# Where does the phase-shift factor in the Gaspari–Gyorffy formula come from?

I would like to derive the rigid muffin-tin expression for the Hopfield parameter,

$$\eta=\frac{E_F}{\pi^2N}\sum_l 2(l+1)\sin^2(\delta_{l+1}-\delta_l)\,\frac{N_lN_{l+1}}{N_l^{(1)}N_{l+1}^{(1)}} .$$

The electron–phonon matrix element contains the gradient of the potential, yet no potential appears on the right. How does it drop out? What is $N_l^{(1)}$, and is $N$ counted per spin? I would also like to work through a model of niobium dominated by d–f scattering. How can that term dominate if the states at the Fermi level have little f character?

## Answer

The radial integral of the gradient is a surface term, which can be evaluated outside the atom, where the phase shifts fix the wave functions. The eight problems below derive this, assemble the formula and apply it.

**Premises and conventions**

- Rydberg units are used: $\hbar^2/2m_e=1$, lengths are in Bohr radii $a_0$ and energies in Ry. The electrons are independent, nonrelativistic and spin-degenerate. Every density of states is **per spin and per atom**.
- The crystal has $\mathcal N$ primitive cells of volume $\Omega$, each with one atom of mass $M$. Its potential is a sum of non-overlapping spherical potentials $V(r)$, which are real, vanish for $r>a$ and are no more singular than $1/r$ at the origin.
- The Fermi energy $E_F=\kappa^2>0$ is measured from the constant potential between the spheres.
- The displacement is rigid: when an atom moves by $\mathbf u$, its potential moves with it unchanged, and the other potentials stay as they are. The first-order change is $-\mathbf u\cdot\nabla V$. A jump in $V$ contributes a delta function to $V'=dV/dr$.

Let $R_l(r)$ be the regular radial solution for one such potential at the energy $E_F$. With the spherical Bessel and Neumann functions $j_l$ and $y_l$, where $y_0(x)=-\cos x/x$, its normalization and the phase shift $\delta_l$ are defined by

$$R_l(r)=\cos\delta_l\;j_l(\kappa r)-\sin\delta_l\;y_l(\kappa r),\qquad r\ge a. \tag{1}$$

The Bloch states $\psi_k$ are normalized to one in a cell, and $k$ includes the band index. Fermi-surface sums are written

$$\int_k(\cdots)\equiv\frac1{\mathcal N}\sum_k\delta(E_F-E_k)(\cdots),\qquad N=\int_k1 .$$

### Problem 1. The quantity to be calculated

*Define the Hopfield parameter by*

$$\eta=\frac1N\int_k\int_{k'}|\mathbf I_{k'k}|^2,\qquad \mathbf I_{k'k}=\int\psi_{k'}^*\,\nabla V\,\psi_k\,d^3r. \tag{2}$$

*Find the Eliashberg coupling constant $\lambda$ when all three phonon branches have the same constant frequency $\omega$.*

**Solution.** A mode with unit polarization vector $\mathbf e_s$ displaces each atom with the zero-point amplitude $\sqrt{\hbar/2\mathcal NM\omega}$. The states normalized over the crystal are $\psi_k/\sqrt{\mathcal N}$. The sum over atoms enforces conservation of crystal momentum and cancels the factor $1/\mathcal N$ from the two states, so the coupling is

$$g^s_{k'k}=-\sqrt{\frac{\hbar}{2\mathcal NM\omega}}\;\mathbf e_s\cdot\mathbf I_{k'k}.$$

The Eliashberg function of the phonon energy $\varepsilon$ is defined as

$$\alpha^2F(\varepsilon)=\frac1{\mathcal NN}\sum_{k,k',s}|g^s_{k'k}|^2\,\delta(E_F-E_k)\,\delta(E_F-E_{k'})\,\delta(\varepsilon-\hbar\omega).$$

The three polarizations are orthonormal, so $\sum_s|\mathbf e_s\cdot\mathbf I|^2=|\mathbf I|^2$ and $\alpha^2F=(\hbar\eta/2M\omega)\,\delta(\varepsilon-\hbar\omega)$. Therefore

$$\lambda=2\int_0^\infty\frac{\alpha^2F(\varepsilon)}{\varepsilon}\,d\varepsilon=\frac{\eta}{M\omega^2}. \tag{3}$$

Thus $\eta$ is an electronic quantity with the dimension of a spring constant, and $\lambda$ is its ratio to the spring constant of the lattice.

### Problem 2. The angular part

*Expand $\mathbf I_{k'k}$ in partial waves. Find which angular momenta are coupled, and with what total weight.*

**Solution.** Write $L=(l,m)$ and $\mathbf n=\mathbf r/r$, and let $Y_L$ be orthonormal spherical harmonics. Inside the sphere a Bloch state of energy $E_F$ is a regular solution of the spherical problem, so

$$\psi_k=\sum_Lc_L(k)\,R_l(r)\,Y_L(\mathbf n).$$

Since $\nabla V=V'(r)\,\mathbf n$, the Cartesian component $i$ of the matrix element is

$$I^i_{k'k}=\sum_{L',L}c^*_{L'}(k')\,G^i_{L'L}\,c_L(k),\qquad G^i_{L'L}=\langle L'|n_i|L\rangle\int R_{l'}V'R_l\,r^2dr. \tag{4}$$

The angular weight of a pair of shells is $S_{l'l}=\sum_{m,m',i}|\langle L'|n_i|L\rangle|^2$. Write the square as a double integral over directions $\mathbf n$ and $\mathbf n'$. The sum over $i$ gives $\mu=\mathbf n\cdot\mathbf n'$. By the addition theorem, the sum over $m$ gives $(2l+1)P_l(\mu)/4\pi$, and likewise for $m'$. The integrand depends on the directions through $\mu$, and the other three angles give $8\pi^2$:

$$S_{l'l}=\frac{(2l+1)(2l'+1)}{2}\int_{-1}^1\mu\,P_l(\mu)P_{l'}(\mu)\,d\mu .$$

The recurrence $(2l+1)\mu P_l=(l+1)P_{l+1}+lP_{l-1}$ and the orthogonality of the Legendre polynomials give

$$S_{l+1,l}=S_{l,l+1}=l+1,\qquad S_{l'l}=0\quad\text{for } l'\ne l\pm1. \tag{5}$$

A vanishing sum of squares means that every term vanishes. The displacement therefore couples neighbouring shells, with weights 1, 2 and 3 for s–p, p–d and d–f.

### Problem 3. The radial part

*Show that*

$$X_l\equiv\int_0^\infty R_{l+1}\,V'\,R_l\,r^2dr=\sin(\delta_l-\delta_{l+1}). \tag{6}$$

**Solution.** The radial equation is $(h_l+V-E_F)R_l=0$, with

$$h_l=-\frac{d^2}{dr^2}-\frac2r\frac d{dr}+\frac{l(l+1)}{r^2}.$$

Introduce the operators

$$D_l=\frac d{dr}-\frac lr,\qquad B_l=\frac d{dr}+\frac{l+2}r .$$

Multiplying out gives $h_l=-B_lD_l$ and $h_{l+1}=-D_lB_l$, hence $D_lh_l=h_{l+1}D_l$. Apply $D_l$ to the radial equation and put $w=D_lR_l$. The product rule gives $D_l(VR_l)=Vw+V'R_l$, so

$$(h_{l+1}+V-E_F)\,w=-V'R_l .$$

Multiply this by $r^2R_{l+1}$, and subtract $r^2w$ times the radial equation of $R_{l+1}$. The potential, the energy and the centrifugal term cancel, which leaves a total derivative:

$$r^2R_{l+1}V'R_l=\frac d{dr}\Big[r^2\big(R_{l+1}w'-wR_{l+1}'\big)\Big]. \tag{7}$$

Near the origin $R_{l+1}$ is of order $r^{l+1}$ and $w$ is at most of order $r^l$, so the bracket vanishes there. Thus $X_l$ equals the bracket at any radius beyond $a$, where (1) holds.

Both $j_l$ and $y_l$ obey the recurrence $z_l'(x)-(l/x)z_l(x)=-z_{l+1}(x)$. Outside the sphere, therefore,

$$w=-\kappa\,\big[\cos\delta_l\;j_{l+1}(\kappa r)-\sin\delta_l\;y_{l+1}(\kappa r)\big].$$

This is a free wave of angular momentum $l+1$ that carries the phase shift $\delta_l$, whereas $R_{l+1}$ carries $\delta_{l+1}$. With the Wronskian $j_ly_l'-j_l'y_l=1/x^2$, the bracket becomes

$$X_l=-\kappa^2r^2\,\frac{\sin\delta_{l+1}\cos\delta_l-\cos\delta_{l+1}\sin\delta_l}{(\kappa r)^2}=\sin(\delta_l-\delta_{l+1}).$$

No expansion in the strength of $V$ was made. The proof uses that both radial functions belong to the same potential and the same energy. Adding $\pi$ to one phase shift reverses the sign of its radial function and of both sides of (6), so $X_l^2$ does not depend on the branch chosen.

### Problem 4. The Fermi-surface average

*Express $\eta$ through the matrix*

$$T_{LL'}=\int_kc_L(k)\,c^*_{L'}(k).$$

*(a) Evaluate it under the further premise that $T$ is isotropic, meaning diagonal with entries $t_l$ independent of $m$. (b) Show that the d–f term keeps its form if the d block is anisotropic, provided that the f block is isotropic and $T$ has no elements between different $l$.*

**Solution.** Insert (4) into (2). The sums over $k$ and $k'$ separate, and each produces one factor $T$:

$$\eta=\frac1N\sum_i\operatorname{Tr}\big(G^i\,T\,G^{i\dagger}\,T\big).$$

(a) A lattice lacks full rotational symmetry, so isotropy is a premise in addition to the rigid displacement. With it the trace is $\sum_{L',L}t_{l'}t_l|G^i_{L'L}|^2$. By (5), each pair of neighbouring shells occurs twice, as $l\to l+1$ and as $l+1\to l$, each time with the weight $l+1$:

$$\eta=\frac1N\sum_{l\ge0}2(l+1)\,X_l^2\,t_l\,t_{l+1}. \tag{8}$$

The partial density of states $N_l$ is the Fermi-surface sum of the probability of finding the electron inside the sphere with angular momentum $l$:

$$N_l=Q_l\sum_mT_{lm,lm}=(2l+1)\,t_l\,Q_l,\qquad Q_l=\int_0^aR_l^2\,r^2dr. \tag{9}$$

(b) Let $T_d$ be the d block of $T$, and let $C^i$ be the block of $G^i$ that leads from d to f. The d–f part of $N\eta$ is

$$2t_3\operatorname{Tr}\Big(T_d\sum_iC^{i\dagger}C^i\Big).$$

The $5\times5$ matrix $\sum_iC^{i\dagger}C^i$ commutes with all rotations, so by Schur's lemma it is a multiple of the identity. Its trace is $3X_2^2$ by (5), so the multiple is $\tfrac35X_2^2$. The d–f part is then $6X_2^2t_2t_3$ with $t_2=\tfrac15\operatorname{Tr}T_d$, in agreement with (8) and (9). Under these conditions, redistributing a fixed $N_2$ among the five d orbitals leaves the d–f term unchanged.

### Problem 5. The single scatterer and the final formula

*Calculate the partial density of states $N_l^{(1)}$ inside the sphere when one potential $V$ stands alone in empty space. Use it to eliminate $t_l$ from (8).*

**Solution.** The scattering state that belongs to an incident wave $e^{i\mathbf k\cdot\mathbf r}$ with $|\mathbf k|=\kappa$ is

$$\psi_{\mathbf k}=4\pi\sum_Li^l\,e^{i\delta_l}\,Y_L^*(\hat{\mathbf k})\,R_l(r)\,Y_L(\mathbf n).$$

These states are counted with the measure $d^3k/(2\pi)^3$ per spin. The integral over the directions of $\mathbf k$ makes $T$ diagonal, and the phase factors cancel:

$$t_l^{(1)}=\frac{(4\pi)^2}{(2\pi)^3}\int_0^\infty k^2\,\delta(\kappa^2-k^2)\,dk=\frac2\pi\cdot\frac\kappa2=\frac\kappa\pi .$$

By (9),

$$N_l^{(1)}=\frac{\sqrt{E_F}}{\pi}\,(2l+1)\int_0^aR_l^2\,r^2dr. \tag{10}$$

For $V=0$, the identity $\sum_l(2l+1)j_l^2=1$ gives $\sum_lN_l^{(1)}=\kappa a^3/3\pi$. This is the volume of the sphere times the free-electron density of states $\kappa/4\pi^2$ per spin and unit volume, as the normalization requires.

The crystal and the single scatterer have the same radial functions, so $Q_l$ cancels in the ratio

$$\nu_l\equiv\frac{N_l}{N_l^{(1)}}=\frac{\pi t_l}{\kappa}.$$

Insert $t_l=\kappa\nu_l/\pi$ and (6) into (8), and use $\kappa^2=E_F$:

$$\boxed{\;\eta=\frac{E_F}{\pi^2N}\sum_{l\ge0}2(l+1)\sin^2(\delta_{l+1}-\delta_l)\,\frac{N_l\,N_{l+1}}{N_l^{(1)}N_{l+1}^{(1)}}\;} \tag{11}$$

This is the Gaspari–Gyorffy formula. It holds for a rigidly displaced muffin-tin potential, to first order in the displacement, with both electron states at $E_F$ and with an isotropic $T$.

If all densities of states are counted for both spins, the $\nu_l$ are unchanged and $N$ doubles, so the prefactor must be doubled to give the same $\eta$. In other units, $E_F$ in the prefactor is replaced by $\kappa^2=2m_eE_F/\hbar^2$. The unit of $\eta$ in (11) is Ry/$a_0^2$, which equals 48.59 eV/Å².

### Problem 6. A check of the prefactor

*For free-electron states and a weak potential, calculate $\eta$ to leading order in $V$ directly from (2), and compare with (11).*

**Solution.** The states are $e^{i\mathbf k\cdot\mathbf r}/\sqrt\Omega$, and $N=\Omega\kappa/4\pi^2$. Put $\mathbf q=\mathbf k'-\mathbf k$ and $V_q=\int e^{-i\mathbf q\cdot\mathbf r}V\,d^3r$. Integration by parts gives $\mathbf I=i\mathbf qV_q/\Omega$.

For the scattering angle $\theta$ one has $q^2=2\kappa^2(1-\cos\theta)$, and the Born amplitude is $f(\theta)=-V_q/4\pi$. In terms of the transport cross section

$$\sigma_{\rm tr}=2\pi\int_0^\pi(1-\cos\theta)\,|f|^2\sin\theta\,d\theta,$$

the average over the Fermi sphere is $\langle|\mathbf I|^2\rangle=8\pi\kappa^2\sigma_{\rm tr}/\Omega^2$. Hence

$$\eta=N\langle|\mathbf I|^2\rangle=\frac{\kappa^4\sigma_{\rm tr}}{2\pi^3N}. \tag{12}$$

On the other side, plane waves are the states of Problem 5 with zero phase shifts, so $\nu_l=1$. The partial-wave expansion of the transport cross section of a central potential is

$$\sigma_{\rm tr}=\frac{4\pi}{\kappa^2}\sum_l(l+1)\sin^2(\delta_{l+1}-\delta_l).$$

The sum in (11) is therefore $\kappa^2\sigma_{\rm tr}/2\pi$. Multiplied by $\kappa^2/\pi^2N$, it reproduces (12), which confirms the prefactor with $N$ per spin.

### Problem 7. A model atom for niobium

*Represent the atom by a square well, $V=-V_0$ for $r<b$ and $V=0$ beyond, inside the muffin-tin sphere. The assumed parameters are $V_0$ = 7.6 Ry, $b$ = 1.5 $a_0$, $a$ = 2.7 $a_0$ and $E_F$ = 0.7 Ry. Find $\delta_l$ and $N_l^{(1)}$ for $l\le3$, and verify (6).*

**Solution.** Inside the well, $R_l=A_l\,j_l(Kr)$ with $K=\sqrt{E_F+V_0}$. The form (1) holds down to $r=b$, because the potential vanishes there. Put $x=\kappa b$ and $z=Kb$. Matching the logarithmic derivatives at $b$, with the recurrence of Problem 3, gives

$$\tan\delta_l=\frac{K\,j_{l+1}(z)\,j_l(x)-\kappa\,j_{l+1}(x)\,j_l(z)}{K\,j_{l+1}(z)\,y_l(x)-\kappa\,y_{l+1}(x)\,j_l(z)} .$$

Take the branch $-\pi/2<\delta_l<\pi/2$. Equation (1) then gives $R_l(b)$, and continuity fixes $A_l=R_l(b)/j_l(z)$. Integrating $R_l^2r^2$ over the well and over the shell $b<r<a$ gives $Q_l$, and (10) gives $N_l^{(1)}$.

| Wave | $\delta_l$ (rad) | $R_l(b)$ | $Q_l$ ($a_0^3$) | $N_l^{(1)}$ (1/Ry) |
|---|---|---|---|---|
| s | −0.641 | 0.459 | 1.68 | 0.448 |
| p | −0.388 | −0.0319 | 0.356 | 0.285 |
| d | 1.06 | 1.82 | 9.64 | 12.8 |
| f | 0.00151 | 0.0280 | 0.0185 | 0.0345 |

The d wave has the largest $\sin^2\delta_l$ and the largest $N_l^{(1)}$ of the four, and the f wave has the smallest of both.

For this potential $V'=V_0\,\delta(r-b)$, so the radial integral can be done directly: $X_l=V_0b^2R_l(b)R_{l+1}(b)$. It agrees with (6) in size and sign:

| Pair | $V_0b^2R_l(b)R_{l+1}(b)$ | $\sin(\delta_l-\delta_{l+1})$ |
|---|---|---|
| s–p | −0.250 | −0.250 |
| p–d | −0.993 | −0.993 |
| d–f | 0.872 | 0.872 |

A small f phase shift does not make the d–f element small, since $X_2\to\sin\delta_2$ as $\delta_3\to0$.

### Problem 8. The Hopfield parameter of the niobium model

*Complete the model with an isotropic $T$ and the assumed densities of states $N$ = 10, $N_0$ = 0.2, $N_1$ = 0.5, $N_2$ = 7.5 and $N_3$ = 0.15, all in states per Ry, spin and atom. Set $N_l=0$ for $l\ge4$, so that the remaining weight lies between the spheres. Take the atomic mass of niobium, $M$ = 92.906 amu, and an assumed phonon energy $\hbar\omega$ = 15 meV. Find $\eta$ and $\lambda$, and determine when the d–f term exceeds the p–d term.*

**Solution.** Dividing by the single-scatterer values of Problem 7 gives $\nu_0$ = 0.447, $\nu_1$ = 1.76, $\nu_2$ = 0.584 and $\nu_3$ = 4.35. The prefactor of (11) is $E_F/\pi^2N$ = 0.345 eV/Å². Three terms contribute:

| Pair | $2(l+1)$ | $\sin^2(\delta_{l+1}-\delta_l)$ | $\nu_l\nu_{l+1}$ | Term (eV/Å²) | Share (%) |
|---|---|---|---|---|---|
| s–p | 2 | 0.0626 | 0.785 | 0.0339 | 0.625 |
| p–d | 4 | 0.985 | 1.03 | 1.39 | 25.7 |
| d–f | 6 | 0.760 | 2.54 | 3.99 | 73.6 |

The sum is $\eta$ = 0.112 Ry/$a_0^2$, or 5.42 eV/Å². The lattice spring constant is $M\omega^2$ = 5.00 eV/Å², so (3) gives $\lambda$ = 1.08. These values rest on the assumed parameters and are those of the model.

The d–f term,

$$\eta_{df}=\frac{6E_F}{\pi^2N}\sin^2(\delta_3-\delta_2)\,\nu_2\,\nu_3,$$

exceeds the other two together and contributes 0.798 to $\lambda$. In its ratio to the p–d term, the d density of states cancels:

$$\frac{\eta_{df}}{\eta_{pd}}=\frac32\,\frac{\sin^2(\delta_3-\delta_2)}{\sin^2(\delta_2-\delta_1)}\,\frac{\nu_3}{\nu_1}.$$

In the model this ratio is 2.86. The p–d pair has the larger phase-shift factor, so the d–f pair owes its lead to the angular factor $3/2$ and to $\nu_3>\nu_1$. With the other parameters fixed, the d–f term exceeds the p–d term for $N_3$ above 0.0524 states per Ry, spin and atom.

The f states enter (11) through $N_3/N_3^{(1)}$, the ratio of the f weight in the crystal to that around a single scatterer. In the model they make up 1.5 % of $N$, but this is 4.35 times the single-scatterer value, and d–f scattering supplies 74 % of $\eta$.

The comparison of the d–f and p–d terms is drawn in the figure, which shows the three terms of (11) and their sum against $N_3$, with the potential, $E_F$, $N$ and the other $N_l$ held at their values in Problems 7 and 8. The s–p and p–d terms stay constant, while the d–f term grows in proportion to $N_3$, steeply because $N_3^{(1)}$ is only 0.0345 states per Ry, spin and atom. It overtakes the p–d term when the f states make up just 0.52 % of $N$, well below the 1.5 % assumed in the model.

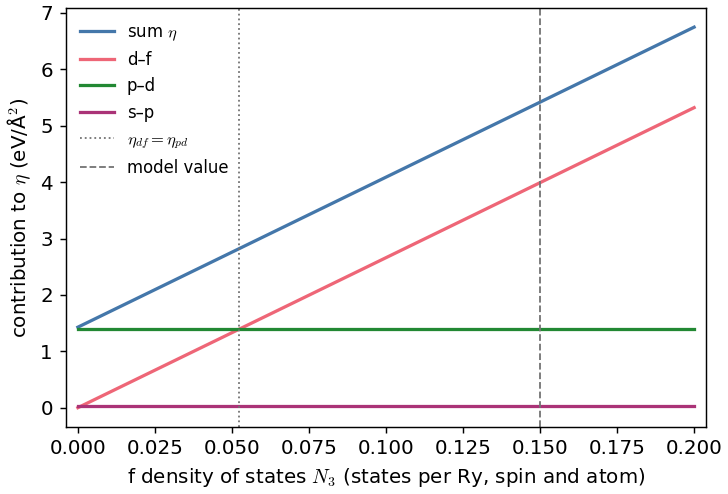

